# Margin comments on the breakdown voltage of a gate oxide

**The line under comment.** With independent weak spots, Weibull slope $\beta$ and characteristic life proportional to $V^{-n}$, the voltage $V_F$ at which a fixed fraction $F$ of gate capacitors breaks down scales with pulse width $t$ and gate area $A$ as

$$V_F\propto t^{-1/n}A^{-1/(n\beta)} .$$

**The premises, spelled out.**

1. Each capacitor is fresh and receives one rectangular pulse: the voltage across the oxide is $V>0$ for a time $t$ and zero otherwise. Oxide thickness, polarity and temperature conditions are the same throughout. A capacitor has failed if at least one place in its oxide has broken by the end of the pulse.
2. Disjoint regions of oxide break independently of each other, and regions of equal area have equal statistics.
3. A capacitor of reference area $A_0$ survives a time $t$ at constant voltage $V$ with probability $S_0=\exp[-(t/\tau)^\beta]$. The slope $\beta>0$ does not depend on $V$.
4. The characteristic life of the reference area is $\tau(V)=\tau_0\,(V/V_0)^{-n}$ with constant $n>0$. Here $\tau_0$ is its value at the reference voltage $V_0$.

At $t=\tau$ the surviving fraction is $1/e$, which fixes the meaning of "characteristic life".

## Comment 1. "Independent" puts the area into the exponent

Fix $t$ and $V$, and write the survival probability of area $A$ as $S(A)=e^{-h(A)}$. A capacitor made of two disjoint regions $A$ and $B$ survives when both regions survive. By premise 2 the probabilities multiply, so

$$h(A+B)=h(A)+h(B).$$

Splitting an area into $M$ equal parts gives $h(A)=M\,h(A/M)$. Joining such parts gives $h(qA_0)=q\,h(A_0)$ for every positive rational $q$.

An area ratio need not be rational. Since $h\ge 0$, the sum rule makes $h$ a nondecreasing function of area. For a real ratio $r$ and rationals $q_1<r<q_2$,

$$q_1h(A_0)\le h(rA_0)\le q_2h(A_0).$$

Letting $q_1$ and $q_2$ approach $r$ gives $h(rA_0)=r\,h(A_0)$. With premise 3,

$$S(A)=\exp\!\left[-\frac{A}{A_0}\left(\frac{t}{\tau}\right)^{\beta}\right].$$

## Comment 2. A random number of weak spots leaves this form intact

Let the number $N$ of weak spots in area $A$ be Poisson distributed with mean $\rho A$, independently in disjoint regions. Let each spot break during the pulse with probability $p(t,V)$, independently of the others. The capacitor survives if all $N$ spots survive, so averaging over $N$ gives

$$S(A)=\sum_{N=0}^{\infty}e^{-\rho A}\frac{(\rho A)^N}{N!}(1-p)^N=e^{-\rho A}\,e^{\rho A(1-p)}=e^{-\rho A\,p}.$$

The exponent is again linear in $A$. Agreement with premise 3 requires $\rho A_0\,p=(t/\tau)^\beta$. Because $p\le1$, this picture yields the Weibull law for $(t/\tau)^\beta\le\rho A_0$. The bound moves to infinity when the spot density grows while $\rho p$ is held fixed.

## Comment 3. Whose characteristic life?

Premise 4 speaks of the reference area. For area $A$, absorb the area ratio into the time scale:

$$\frac{A}{A_0}\left(\frac{t}{\tau}\right)^\beta=\left(\frac{t}{\tau_A}\right)^\beta,\qquad \tau_A=\tau\left(\frac{A}{A_0}\right)^{-1/\beta}.$$

The larger capacitor therefore has the same Weibull slope $\beta$ and a shorter characteristic life. Since the added factor contains no voltage, $\tau_A$ is proportional to $V^{-n}$ with the same $n$.

## Comment 4. From a failure time to a breakdown voltage

Insert premise 4 into the survival probability. From $t/\tau=(t/\tau_0)(V/V_0)^n$, the failed fraction is

$$F=1-\exp\!\left[-\frac{A}{A_0}\left(\frac{t}{\tau_0}\right)^\beta\left(\frac{V}{V_0}\right)^{n\beta}\right].$$

For fixed $t$ and $A$ the bracket's magnitude rises continuously and strictly from zero to infinity with $V$. Every $F$ between 0 and 1 is thus reached at one voltage, which defines $V_F$. Taking the logarithm, with $\ell=-\ln(1-F)$,

$$\left(\frac{V_F}{V_0}\right)^{n\beta}=\ell\,\left(\frac{A}{A_0}\right)^{-1}\left(\frac{t}{\tau_0}\right)^{-\beta}.$$

The power $1/(n\beta)$ of both sides gives the full result:

$$V_F=V_0\;\ell^{\,1/(n\beta)}\left(\frac{A}{A_0}\right)^{-1/(n\beta)}\left(\frac{t}{\tau_0}\right)^{-1/n}.$$

The slope $\beta$ cancels from the time exponent because time enters as $t^\beta$. It remains in the area exponent because area enters to the first power.

## Comment 5. How width and area trade against each other

At fixed $F$, two pulse tests have the same $V_F$ when they share the same value of $A\,t^\beta$. Doubling the area can be offset by multiplying the pulse width by $2^{-1/\beta}$.

The logarithmic slopes are

$$\frac{\partial\ln V_F}{\partial\ln t}=-\frac1n,\qquad \frac{\partial\ln V_F}{\partial\ln A}=-\frac1{n\beta}.$$

The first slope yields $n$, and the first divided by the second yields $\beta$. Voltage thresholds at several widths and areas therefore determine both parameters without a record of individual failure times.

## Comment 6. What "fixed failure fraction" protects

The factor $\ell^{1/(n\beta)}$ cancels from a ratio of two thresholds when both refer to the same $F$. For different fractions it stays:

$$\frac{V_2}{V_1}=\left(\frac{\ell_2}{\ell_1}\right)^{1/(n\beta)}\left(\frac{A_2}{A_1}\right)^{-1/(n\beta)}\left(\frac{t_2}{t_1}\right)^{-1/n}.$$

The same factor describes the scatter in voltage. Let $V_c$ be the threshold for $\ell=1$. At fixed width and area,

$$F(V)=1-\exp\!\left[-\left(\frac{V}{V_c}\right)^{n\beta}\right],$$

a Weibull distribution in voltage with slope $n\beta$. The area exponent is the negative reciprocal of this voltage slope.

A mean breakdown voltage needs one more premise: each capacitor has its own threshold amplitude for the given width and fails at or above it. The thresholds then have the distribution $F(V)$, and their mean is

$$\int_0^\infty[1-F(V)]\,dV=V_c\int_0^\infty e^{-y^{n\beta}}dy=V_c\,\Gamma\!\left(1+\frac1{n\beta}\right).$$

The gamma function contains neither $t$ nor $A$, so the mean follows the same scaling as the quantile.

## Comment 7. Which width, if the pulse has edges?

A voltage that varies in time needs a fifth premise, cumulative exposure: in the survival probability, $t/\tau(V)$ is replaced by $\int ds/\tau(V(s))$. Write the waveform as $V(s)=V_p\,g(s)$, with peak $V_p$ and $0\le g\le1$. Premise 4 gives

$$\int\frac{ds}{\tau(V(s))}=\frac{t_{\rm eff}}{\tau(V_p)},\qquad t_{\rm eff}=\int g(s)^n\,ds.$$

Comment 4 then holds for the peak voltage with $t$ replaced by $t_{\rm eff}$. A linear rise of duration $t_r$ contributes

$$\int_0^{t_r}(s/t_r)^n\,ds=\frac{t_r}{n+1},$$

and a linear fall contributes likewise. If the whole waveform is stretched in time, $t_{\rm eff}$ is proportional to its duration and the exponent $-1/n$ survives. If the edges stay fixed while the plateau changes, the power law holds in $t_{\rm eff}$.

## Comment 8. Which voltage, if the gate must charge?

The result concerns the voltage across the oxide. Let a source of amplitude $V_s$ drive the gate through a resistance $R$ for a time $t$, then return to zero with the same resistance in place. Treat the gate as a linear capacitance $C=\varepsilon_r\varepsilon_0A/d$ with oxide thickness $d$ and no leakage before breakdown. Let $\theta=RC$.

During the pulse $V/V_s=q(s)=1-e^{-s/\theta}$. Afterwards the voltage decays from $uV_s$, where $u=q(t)$. Counting exposure through the whole decay,

$$t_{\rm eff}=\int_0^t q^n\,ds+\int_0^\infty u^n e^{-ns/\theta}\,ds=\int_0^t q^n\,ds+\frac{\theta u^n}{n}.$$

The two terms combine. Since $dq/ds=(1-q)/\theta$,

$$q^{n-1}-q^n=q^{n-1}(1-q)=\theta\,q^{n-1}\frac{dq}{ds}.$$

For $n>1$, integration from 0 to $t$ turns the right side into $\theta u^n/n$, which is the decay term. Hence

$$t_{\rm eff}=\int_0^t\left(1-e^{-s/\theta}\right)^{n-1}ds .$$

The source amplitude at failure fraction $F$ is

$$V_{s,F}=V_0\,\ell^{1/(n\beta)}\left(\frac{A}{A_0}\right)^{-1/(n\beta)}\left(\frac{t_{\rm eff}}{\tau_0}\right)^{-1/n}.$$

Two consequences follow at fixed $R$.

- *Area.* Here $\theta$ is proportional to $A$. A larger $\theta$ lowers the integrand, so $t_{\rm eff}$ falls with area and its factor in $V_{s,F}$ rises. This opposes the weak-spot factor $A^{-1/(n\beta)}$.
- *Width.* Since $\partial t_{\rm eff}/\partial t=u^{n-1}$,
$$\frac{\partial\ln V_{s,F}}{\partial\ln t}=-\frac1n\,\frac{t\,u^{n-1}}{t_{\rm eff}}.$$
The integrand grows with $s$, so $t_{\rm eff}<t\,u^{n-1}$. The slope is therefore steeper than $-1/n$.

Reading $n$ from the width slope of the source amplitude gives a value below the true one. The exponents of the annotated line belong to a rectangular oxide voltage.

## Comment 9. A hafnium oxide gate capacitor in numbers

Take a model hafnium oxide gate capacitor under a pulse of 10 ns, and ask for the voltage at failure fraction $F=$ 0.01. The assumed parameters of the model are:

- reference area $A_0=$ 100 µm², reference voltage $V_0=$ 4 V and characteristic life $\tau_0=$ 2 µs;
- voltage exponent $n=$ 30 and Weibull slope $\beta=$ 1.5;
- relative permittivity $\varepsilon_r=$ 20, oxide thickness $d=$ 5 nm and source resistance $R=$ 50 Ω.

The capacitor under test has $A=$ 1000 µm². First let the oxide voltage itself be rectangular. The three factors of Comment 4 are

$$\ell^{1/(n\beta)}=0.903,\qquad \left(\frac{A}{A_0}\right)^{-1/(n\beta)}=0.950,\qquad \left(\frac{t}{\tau_0}\right)^{-1/n}=1.19.$$

Their product with $V_0$ is $V_F=$ 4.09 V.

Now let the source amplitude be rectangular and the gate charge through $R$. Comment 8 gives the last three columns of the table.

| Gate area (µm²) | $V_F$ across oxide (V) | $\theta$ (ns) | $t_{\rm eff}$ (ns) | $V_{s,F}$ at source (V) |
|---|---|---|---|---|
| 100 | 4.31 | 0.177 | 9.30 | 4.32 |
| 1000 | 4.09 | 1.77 | 3.16 | 4.25 |

From the smaller to the larger area, the threshold for a rectangular oxide voltage falls by 4.99 %, while the source threshold falls by 1.51 %. In this model the charging delay hides part of the area effect.

The threshold voltage, across the oxide for a rectangular oxide pulse and at the source for a gate charged through $R$, is plotted against gate area for $t=$ 10 ns, $F=$ 0.01 and $R=$ 50 Ω, with the other parameters as listed above. The two curves nearly coincide for small gates, but while $V_F$ keeps falling, $V_{s,F}$ passes through a minimum between the two areas of the table and then rises. Beyond the minimum, the charging delay outweighs the weak-spot factor.

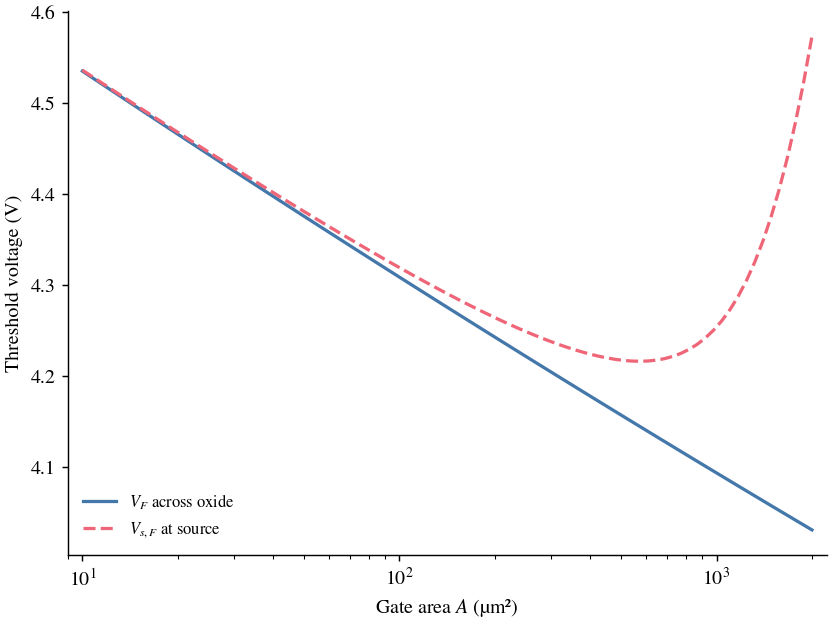

